# One layer joins the ball

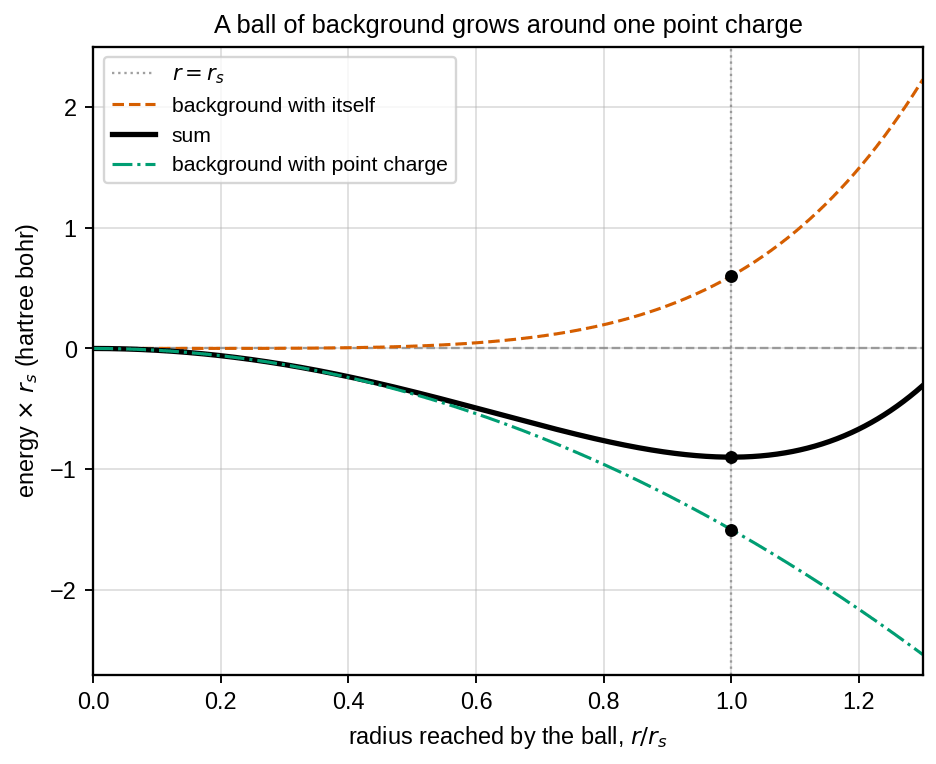

**Problem.** An electron is held fixed, and positive background of uniform density is built up around it as a growing ball. Each spherical layer is brought in from far away. When the ball's radius $r$ reaches $r_s$, its charge exactly balances the electron's. This is a simple electrostatic model of one cell in a crystal of electrons.

Follow the layer that fills the space from $0.6\,r_s$ to $0.8\,r_s$.

(a) How much energy does its arrival release?
(b) Using energies alone, find how much background charge it met on arrival, as a fraction of the electron's charge.
(c) Which layer arrives with no energy gain or cost?

**Solution**

**(a)** The layer's share of each energy is the change in that curve between 0.6 and 0.8.

- Attraction to the electron (teal): from about $-0.54$ to $-0.96$, a change of $-0.42$.
- Repulsion by background (orange): from about $0.05$ to $0.20$, a change of $+0.15$.

The total change is $-0.42+0.15=-0.27$, so about $0.27/r_s$ hartree is released, with $r_s$ in bohr. The black curve should drop by the same amount over this interval; check it with a ruler.

**(b)** Seen from outside, a uniform ball acts as if all its charge sat at its centre, which is where the electron is. The layer therefore meets two charges at the same distance, and the two energies are in the ratio of those charges:

$$\frac{\text{background charge inside}}{\text{electron's charge}}\approx\frac{0.15}{0.42}\approx0.36.$$

Geometry gives an independent check. The charge inside grows as $(r/r_s)^3$, from $0.6^3=0.216$ when the layer begins to $0.8^3=0.512$ when it is complete. The average of these is $0.364$, in agreement with the energies.

**(c)** For a thin layer with no net energy change, the orange curve must rise exactly as steeply as the teal one falls. The black curve is then level. Find that place on the figure: the ratio from (b) has reached 1 there, so the ball and electron together are neutral, and a new layer feels no force from them.

Now compare the orange and teal dots at that radius. Their distances from zero are far from equal, although the slopes balance. A slope describes the layer arriving now, while a height adds up the whole history. The early layers were attracted by the full charge of the electron but found hardly any background to repel them.

**One layer more.** Repeat (b) for the layer from 1.0 to 1.2. The ratio comes out above 1: this layer meets a ball that already outweighs the electron, and it has to be pushed into place.